# Triangular-voltage-sweep peak of dilute mobile ions

A slow voltage ramp carries the mobile ions of an oxide from one electrode to the other. Their motion adds a peak to the capacitive current. For dilute monovalent ions in quasi-equilibrium in a trap-free oxide, the peak lies at zero internal oxide voltage and has the height

$$J_\mathrm{pk}=\frac{q\,Q_m\,a}{12\,kT},$$

and the area under the ionic current density, plotted against voltage, is

$$\int_{-\infty}^{\infty}J\,dV=a\,Q_m .$$

## Conventions

- The oxide has thickness $d$ and permittivity $\varepsilon$. The gate face is at $x=0$, the silicon face at $x=d$, and $\xi=x/d$.
- $V=\varphi(0)-\varphi(d)$ is the electrostatic potential drop inside the oxide. Both electrodes are treated as conductors with a constant contact offset, so $V$ and the applied voltage differ by a constant and share the ramp rate $a=dV/dt$.
- Each ion carries the charge $+q$, with $q$ the elementary charge. There are $N$ ions per area, and $Q_m=qN$.
- Current density is positive from gate to silicon. $J$ is the ionic part, which remains after the capacitive part $Ca$ is subtracted, with $C=\varepsilon/d$.
- The reduced voltage is $u=qV/kT$. It rises at the rate $r=du/dt=qa/kT$.

Dilute means that the ions' own field does not alter their distribution. Formally this is the limit $\gamma\to0$ of

$$\gamma=\frac{q\,Q_m\,d}{\varepsilon kT}.$$

The formulas below are written for $a>0$. Reversing the ramp reverses the sign of $J$.

## Derivation 1: equilibrium statistics and gate charge

This route finds the mean ion position at each voltage, converts it to a charge on the gate, and differentiates that charge in time.

**Gate charge.** Let $\rho(x)$ be the ionic charge density. Gauss's law gives

$$E(x)=E(0)+\frac1\varepsilon\int_0^x\rho(x')\,dx'.$$

Integrating over the oxide and exchanging the order of the double integral gives

$$V=E(0)\,d+\frac1\varepsilon\int_0^d(d-x)\,\rho(x)\,dx .$$

The charge per area on the gate is $\varepsilon E(0)$. With $m=\langle\xi\rangle$, the mean scaled position of the ions,

$$Q_G=CV-Q_m(1-m).$$

No ions pass through the gate face, so the external current density is $dQ_G/dt$. Its ionic part is

$$J=Q_m\frac{dm}{dt}=Q_m\,\frac{qa}{kT}\,\frac{dm}{du}.$$

**Mean position.** In the dilute limit the potential acting on an ion is $V(1-\xi)$. Its Boltzmann factor is proportional to $e^{u\xi}$, so the normalised distribution is

$$p(\xi)=\frac{e^{u\xi}}{Z},\qquad Z=\int_0^1e^{u\xi}\,d\xi=\frac{e^u-1}{u}.$$

Differentiating $\ln Z$ once gives the mean, and differentiating it twice gives the variance:

$$m=\frac{d\ln Z}{du}=\frac12+\frac12\coth\frac u2-\frac1u,$$

$$\frac{dm}{du}=\langle\xi^2\rangle-\langle\xi\rangle^2=\frac1{u^2}-\frac1{4\sinh^2(u/2)}\equiv s(u).$$

The ionic current at each voltage is therefore the variance of the ion position times $Q_m\,qa/kT$.

**Height.** At $V=0$ the distribution is uniform, $p=1$, and

$$s(0)=\int_0^1\left(\xi-\tfrac12\right)^2d\xi=\frac1{12}.$$

This gives $J(0)=qQ_ma/(12kT)$.

**Position of the maximum.** The function $s$ is even. For $u>0$ put $y=u/2$. Then

$$\frac{ds}{du}=\frac14\left(\frac{\cosh y}{\sinh^3y}-\frac1{y^3}\right).$$

This is negative if $g(y)=\sinh y\,(\cosh y)^{-1/3}-y$ is positive. We have $g(0)=0$, and with $c=\cosh y$

$$g'(y)=\frac23c^{2/3}+\frac13c^{-4/3}-1 .$$

The weighted inequality of arithmetic and geometric means bounds the first two terms from below by $(c^{2/3})^{2/3}(c^{-4/3})^{1/3}=1$, with equality at $c=1$. Hence $g'>0$ for $y>0$, so $g>0$ and $s$ falls on both sides of $u=0$. The value at $V=0$ is the maximum.

**Area.** Since $J\,dV=aQ_m\,dm$,

$$\int_{-\infty}^{\infty}J\,dV=aQ_m\,[m(\infty)-m(-\infty)]=aQ_m(1-0)=aQ_m .$$

At large negative $V$ all ions sit at the gate, and at large positive $V$ all sit at the silicon.

## Derivation 2: drift, diffusion and ion flux

This route counts the ions that pass each plane of the oxide. It uses neither a partition function nor the gate charge.

**Current from flux.** Let $\Gamma(x,t)$ be the ion flux in the $+x$ direction. By charge conservation and Gauss's law, the sum of conduction and displacement current does not depend on $x$:

$$J_\mathrm{tot}=q\Gamma+\varepsilon\frac{\partial E}{\partial t}.$$

Here $E$ is the full field, including that of the ions. Averaging over the thickness and using $\int_0^dE\,dx=V$ gives

$$J_\mathrm{tot}=Ca+q\int_0^1\Gamma\,d\xi .$$

The last term is $J$.

**Transport equation.** Let $n(x,t)$ be the ion density. In the dilute limit the drift field is $V/d$. With diffusion coefficient $D$ and the Einstein relation for the mobility, $qD/kT$,

$$\Gamma=-D\frac{\partial n}{\partial x}+\frac{qD}{kT}\,n\,\frac Vd .$$

Let $M(\xi,t)$ be the fraction of ions between the gate and the plane $\xi$. Then $n=(N/d)\,\partial M/\partial\xi$. The gate face passes no ions, so the continuity equation gives $\Gamma=-N\,\partial M/\partial t$. Inserting both and using $\partial/\partial t=r\,\partial/\partial u$,

$$\lambda\frac{\partial M}{\partial u}=\frac{\partial^2M}{\partial\xi^2}-u\frac{\partial M}{\partial\xi},\qquad \lambda=\frac{qa\,d^2}{kT\,D}.$$

Quasi-equilibrium is the limit $\lambda\to0$. Diffusion and drift then balance on the right-hand side. With $M(0)=0$ and $M(1)=1$ the solution is

$$M=\frac{e^{u\xi}-1}{e^u-1}.$$

As $u$ rises, this profile changes. The flux that the change requires follows from continuity:

$$\Gamma=-N\,\frac{qa}{kT}\,\frac{\partial M}{\partial u}.$$

It is smaller than the separate diffusion and drift fluxes by a factor of order $\lambda$ near $V=0$ at fixed $u\neq0$, which is why it drops out of the balance while it still carries the ionic current $J$.

**Height.** Expanding about $u=0$,

$$M=\xi-\frac u2\,\xi(1-\xi)+O(u^2),$$

so at $V=0$

$$\Gamma=\frac{N}{2}\,\frac{qa}{kT}\,\xi(1-\xi).$$

The flux is a parabola that vanishes at both faces. Its average contains $\int_0^1\xi(1-\xi)\,d\xi/2=1/12$, and therefore

$$J(0)=q\,N\,\frac{qa}{kT}\,\frac1{12}=\frac{qQ_ma}{12kT}.$$

**Position of the maximum.** At general $u$ the thickness average of $M$ is

$$A(u)=\int_0^1M\,d\xi=\frac1u-\frac1{e^u-1},\qquad J=-Q_m\frac{qa}{kT}\frac{dA}{du}.$$

The partial-fraction expansion of $1/(e^u-1)$, with $b_j=2\pi j$, gives

$$A=\frac12-\sum_{j=1}^{\infty}\frac{2u}{u^2+b_j^2},\qquad -\frac{dA}{du}=\sum_{j=1}^{\infty}\frac{2(b_j^2-u^2)}{(b_j^2+u^2)^2}.$$

Because $b_j^2(b_j^2-u^2)\le b_j^4\le(b_j^2+u^2)^2$, each term is at most $2/b_j^2$, with equality at $u=0$. All terms thus peak together at $V=0$. Their sum there is $\sum_j1/(2\pi^2j^2)=1/12$, in agreement with the parabola.

**Area.** During a sweep from large negative to large positive $V$, the fraction $M$ falls from 1 to 0 at each interior plane. Every such plane is therefore crossed by a net number $N$ of ions per area. With $dV=a\,dt$,

$$\int J\,dV=a\,q\int_0^1\left(\int\Gamma\,dt\right)d\xi=a\,q\,N=aQ_m .$$

## What each route assumes

Both routes share these premises:

- The number of mobile ions is constant, and neither electrode face passes ions.
- An ion's potential energy is $qV(1-\xi)$ plus a constant. Traps, interface wells and the ion's image attraction to the electrodes are left out.
- The ions are dilute, $\gamma\to0$.
- The temperature is uniform, and the internal voltage rises at the constant rate $a$.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Ion distribution | Boltzmann statistics at each moment | Balance of diffusion and drift |
| Slow ramp | Equilibrium is assumed at each voltage | The limit $\lambda\to0$ is taken in a transport equation |
| Transport law | None | Linear drift and diffusion, constant $D$, Einstein relation |
| Electrical step | Time derivative of the gate charge | Thickness average of the total current |
| Origin of $1/12$ | Variance of a uniform distribution | Average of a parabolic flux |

The area needs less than the height. The relation $Q_G=CV-Q_m(1-m)$ holds for any ionic charge density. If all ions start at the gate and end at the silicon, the area is $aQ_m$ whatever path $m$ takes between these end states. The height depends on the distribution at $V=0$ and on its response to voltage.

## Sodium in a 50 nm oxide at 300 °C

Take 5 × 10⁹ sodium ions per cm² in an oxide 50 nm thick at 300 °C, with a ramp of 0.05 V/s. The relative permittivity is assumed to be 3.9, and the ions' diffusion coefficient is assumed to be 10⁻⁸ cm²/s. These two values define a model oxide.

| Quantity | Formula | Value |
|---|---|---|
| Mobile charge | $Q_m=qN$ | 8.01 × 10⁻¹⁰ C/cm² |
| Thermal voltage | $kT/q$ | 49.4 mV |
| Ionic peak | $qQ_ma/(12kT)$ | 6.76 × 10⁻¹¹ A/cm² |
| Capacitive current | $Ca$ | 3.45 × 10⁻⁹ A/cm² |
| Full peak area | $aQ_m$ | 4.01 × 10⁻¹¹ A V/cm² |
| Full width at half maximum | $2u_{1/2}\,kT/q$ | 0.411 V |
| Ramp parameter | $\lambda$ | 0.00253 |
| Self-field parameter | $\gamma$ | 0.235 |

The half-maximum point $u_{1/2}$ is the positive root of $s(u)=1/24$.

The variance formula of Derivation 1, $J=Q_m(qa/kT)\,s(u)$, is plotted against the internal oxide voltage for 5 × 10⁹ ions per cm² at 300 °C and a ramp of 0.05 V/s. The peak is symmetric about $V=0$, and the marked half-maximum points lie 0.411 V apart. Beyond them the current falls off slowly, and at the edges of the plot it is still visibly above zero.

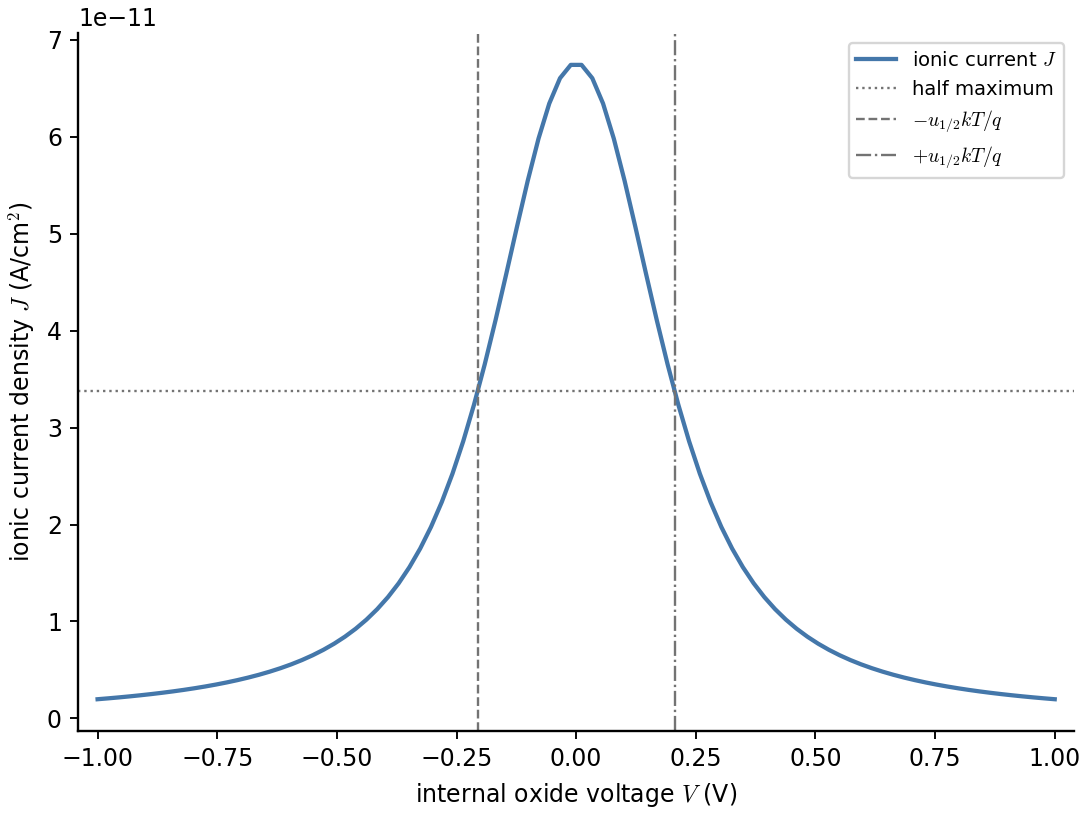

**Peak against background.** Dividing the peak height by $Ca$ gives

$$\frac{J_\mathrm{pk}}{Ca}=\frac{qQ_md}{12\,\varepsilon kT}=\frac\gamma{12}.$$

The ramp rate cancels. In this model the ionic peak is 1.96 % of the capacitive current, so a faster ramp raises both by the same factor as long as the ions stay in quasi-equilibrium.

**Finite sweep.** A sweep from $-V_w$ to $+V_w$ collects the fraction $m(u_w)-m(-u_w)$ of the full area, where $u_w=qV_w/kT$. The missing fraction is

$$1-\coth\frac{u_w}2+\frac2{u_w}.$$

For $V_w=$ 2 V it is 4.94 %. The term $2/u_w$ comes from the tails of the peak, which fall as $1/u^2$. A charge read from the area of a finite sweep is too low by this fraction unless it is corrected.

**Self-field of the ions.** The dilute limit can be tested with a mean-field model in which the ionic charge is smeared out parallel to the interface. Put $w(\xi)=-q\varphi/kT$. The Boltzmann distribution is then proportional to $e^w$, and Poisson's equation reads

$$w''=\gamma p,\qquad p=\frac{e^w}{\int_0^1e^w\,d\xi},\qquad w(1)-w(0)=u .$$

Near $u=0$ its solution is $w'=2\kappa\tan[\kappa(\xi-\xi_0)]$. Integrating $w''$ and $\xi w''$ over the oxide gives

$$\gamma=w'(1)-w'(0),\qquad m=\frac{w'(1)-u}{\gamma}.$$

At $u=0$ symmetry requires $\xi_0=1/2$. With $\tau=\tan(\kappa/2)$ this means $\gamma=4\kappa\tau$. Now shift $\xi_0$ to $1/2-\delta$. At fixed $\gamma$ the parameter $\kappa$ is even in $\delta$, so it does not change to first order. The other two changes are

$$u=4\kappa\tau\,\delta,\qquad m-\frac12=\frac{2\kappa^2(1+\tau^2)-4\kappa\tau}{\gamma}\,\delta .$$

Their ratio replaces the factor $1/12$ at zero voltage:

$$\left.\frac{dm}{du}\right|_{0}=\frac{\kappa(1+\tau^2)-2\tau}{8\kappa\tau^2}=\frac1{12}\left(1+\frac\gamma{60}+O(\gamma^2)\right).$$

For the model oxide the full mean-field expression exceeds $1/12$ by 0.39 %. Reading $Q_m$ from the peak height as $12kTJ_\mathrm{pk}/(qa)$ then overestimates the charge by the same percentage within this mean-field model.